Dear colleague,

The first calculation below of the compression stiffness of your die-attach layer is **wrong**. It treats the rubber as perfectly incompressible, and it overestimates the stiffness of the model layer defined here by a factor of 34.3.

## Premises

Take the die and the substrate as rigid parallel plates at $z=\pm h/2$. Between them lies a rubber disc of radius $a$, bonded to both and free at its rim. The rubber is homogeneous, isotropic and linearly elastic, with shear modulus $G$ and bulk modulus $K$. Strains are small and loading is quasi-static. A compressive force $F$ closes the gap by $\delta$. With $\varepsilon=\delta/h$ counted positive in compression, the apparent modulus and the stiffness are

$$E_a=\frac{F}{\pi a^2\varepsilon},\qquad k=\frac{F}{\delta}=\frac{\pi a^2E_a}{h}.$$

Your layer is 25 µm thick, and I represent the die by a disc of radius 5 mm, so $a/h$ is 200. I assume a shear modulus of 1 MPa and a bulk modulus of 2 GPa; the results below belong to this model rubber. Its Poisson ratio, $\nu=\tfrac12(K-\tfrac23G)/(K+\tfrac13G)$, is 0.49975.

Let $u$ and $w$ be the radial and axial displacements. The volume strain $\theta$ and the pressure $p$ are

$$\theta=\frac1r\frac{\partial(ru)}{\partial r}+\frac{\partial w}{\partial z},\qquad p=-K\theta. \tag{1}$$

For $a\gg h$ and $K\gg G$ I adopt the thin-layer approximation: the three normal stresses are set equal to $-p$, the pressure depends on $r$ alone, and the shear stress is $G\,\partial u/\partial z$. The free rim then requires $p(a)=0$, and the force is $F=2\pi\int_0^a p\,r\,dr$.

Radial equilibrium reads $G\,\partial^2u/\partial z^2=p'$, where the prime means $d/dr$. Bonding sets $u=0$ on both plates, so the displacement and its thickness average are

$$u=\frac{p'}{2G}\left(z^2-\frac{h^2}{4}\right),\qquad \bar u=-\frac{h^2p'}{12G}. \tag{2}$$

The thickness average of $\partial w/\partial z$ is $-\varepsilon$. Averaging the volume strain therefore gives

$$\bar\theta=-\frac{h^2}{12G}\,\frac{(rp')'}{r}-\varepsilon. \tag{3}$$

Both calculations start from this equation.

## The wrong attempt

The false argument runs: the Poisson ratio is so close to $1/2$ that the rubber keeps its volume, and hence

$$\bar\theta=0. \tag{W1}$$

Equation (3) becomes $(rp')'/r=-12G\varepsilon/h^2$. The solution that is finite on the axis and vanishes at the rim is

$$p_{\rm w}=\frac{3G\varepsilon}{h^2}\,(a^2-r^2), \tag{W2}$$

where the subscript marks the wrong attempt. Its mean over the disc is half its central value, so

$$E_{\rm w}=\frac{3Ga^2}{2h^2}. \tag{W3}$$

For your geometry this gives the wrong answer of 60 GPa.

## The symptom

The modulus (W3) grows without limit as the die is widened, whereas a rubber with finite $K$ has a ceiling. To find it, take the trial displacement $u=0$, $w=-\varepsilon z$. It meets the bonding conditions on both plates, and its energy density is $\tfrac12(K+\tfrac43G)\varepsilon^2$.

By the theorem of minimum potential energy, the equilibrium field at the same closure stores no more energy than this trial field. The equilibrium energy is $\tfrac12F\delta=\tfrac12E_a\varepsilon^2\,\pi a^2h$, and therefore

$$E_a\le K+\tfrac43G. \tag{4}$$

This bound holds at every aspect ratio, because its proof makes no use of the thin-layer approximation. For the model rubber the ceiling is 2.00 GPa. The wrong modulus crosses it at a radius of 0.913 mm, and under your die it is 30.0 times the ceiling. It would make a layer with a free rim stiffer than the same layer sealed in a rigid ring.

## The faulty line

The fault is (W1). By (1), the left side of (3) is $-p/K$, and dropping it requires $p/K\ll\varepsilon$. Test that requirement with the pressure (W2) at the centre:

$$\frac{p_{\rm w}(0)}{K\varepsilon}=\frac{3Ga^2}{Kh^2}=\frac{q^2}{4},\qquad q=\frac ah\sqrt{\frac{12G}{K}}. \tag{5}$$

For your layer $q$ is 15.5, so the discarded term is 60 times the imposed strain that was kept. The quantity that must be small is $G/K$ multiplied by the square of the aspect ratio. A Poisson ratio near $1/2$ does not ensure this.

## The mended derivation

Put $\bar\theta=-p/K$ in (3) and define the length $\ell=h\sqrt{K/(12G)}$, so that $q=a/\ell$. Then

$$p''+\frac{p'}{r}-\frac{p}{\ell^2}=-\frac{K\varepsilon}{\ell^2}. \tag{6}$$

The constant $K\varepsilon$ is a particular solution. The homogeneous solution that is finite on the axis is $I_0(r/\ell)$, where $I_n$ denotes the modified Bessel function of the first kind. Imposing $p(a)=0$ gives

$$p=K\varepsilon\left[1-\frac{I_0(r/\ell)}{I_0(q)}\right]. \tag{7}$$

With $\int_0^q xI_0(x)\,dx=qI_1(q)$, the mean pressure divided by $\varepsilon$ is

$$\boxed{E_a=K\left[1-\frac{2I_1(q)}{qI_0(q)}\right]}. \tag{8}$$

Under the premises $a\gg h$ and $K\gg G$, this holds for any $q$. Since $I_0$ and $I_1$ are positive for $q>0$, it stays below $K$ and respects (4). The power series and the asymptotic series of the Bessel functions give

$$E_a=\frac{3Ga^2}{2h^2}\left(1-\frac{q^2}{6}+\dots\right)\quad(q\ll1),$$

$$E_a=K\left(1-\frac2q+\frac1{q^2}+\dots\right)\quad(q\gg1).$$

Thus (W3) is the limit $K\to\infty$ at fixed geometry, and it applies in the window $h\ll a\ll\ell$. Widening the die at fixed $K$ leads to the opposite limit, $E_a\to K$. In your layer $\ell$ is 0.323 mm, or 12.9 thicknesses, and the radius lies beyond that window.

How do the two moduli part as the die is widened? The plot shows (W3) and (8) against the radius on logarithmic axes, for $h$ = 25 µm, $G$ = 1 MPa and $K$ = 2 GPa. They nearly coincide for radii well below $\ell$, but beyond it the mended modulus levels off under the ceiling (4), while the wrong one keeps rising as $a^2$, crosses the ceiling at 0.913 mm and is 34.3 times too large at your die.

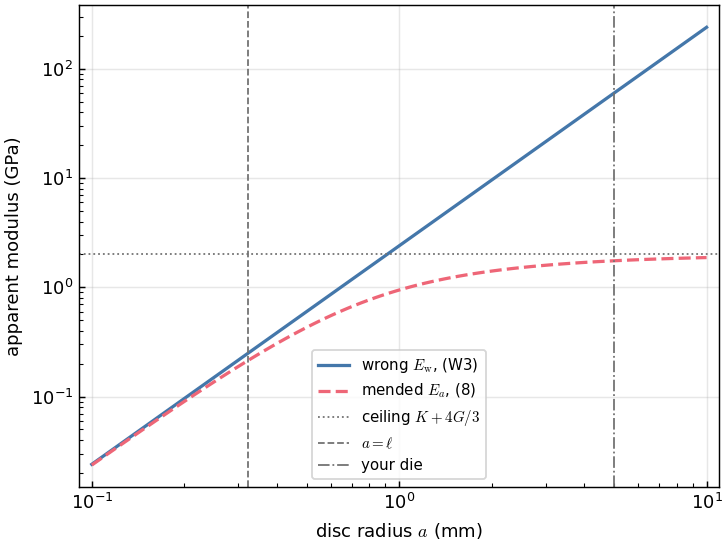

Equations (2) and (7) also show where the displaced volume goes. At the rim $\bar u=\varepsilon\ell I_1(q)/I_0(q)$, so the bulge $2\pi ah\,\bar u$ takes the fraction $2I_1(q)/[qI_0(q)]$ of the volume $\pi a^2\delta$ swept by the die. That fraction is 12.5 %. Compression of the rubber absorbs the other 87.5 %, which (W1) set to zero.

## The size of the error

At the same thickness and moduli, (W3) and (8) compare as follows.

| Radius (mm) | $q$ | Wrong $E_{\rm w}$ (GPa) | Mended $E_a$ (GPa) | $E_{\rm w}/E_a$ |
|---|---|---|---|---|
| 0.5 | 1.55 | 0.600 | 0.430 | 1.40 |
| 1 | 3.10 | 2.40 | 0.945 | 2.54 |
| 5 (your die) | 15.5 | 60 | 1.75 | 34.3 |
| 10 | 31.0 | 240 | 1.87 | 128 |

The stiffness under your die is 5.50 N/nm, against the wrong 188 N/nm. A load of 50 N closes the gap by 9.09 nm, against the wrong 0.265 nm. If you converted the correct stiffness into a shear modulus with (W3), you would obtain 29.2 kPa for a rubber whose modulus is 1 MPa.

The error carries over to stress relaxation. Let the layer now be linearly viscoelastic, with constant $K$ and a shear modulus that relaxes from 1 MPa to an assumed 0.5 MPa. By the correspondence principle, the initial and final forces after a step closure follow from the elastic solution with the initial and final moduli. The wrong formula is proportional to $G$ and predicts that the force falls by 50 %. In (8), $q$ falls to 11.0 and $E_a$ to 1.65 GPa, so the force you would record on this model layer falls by 5.62 %.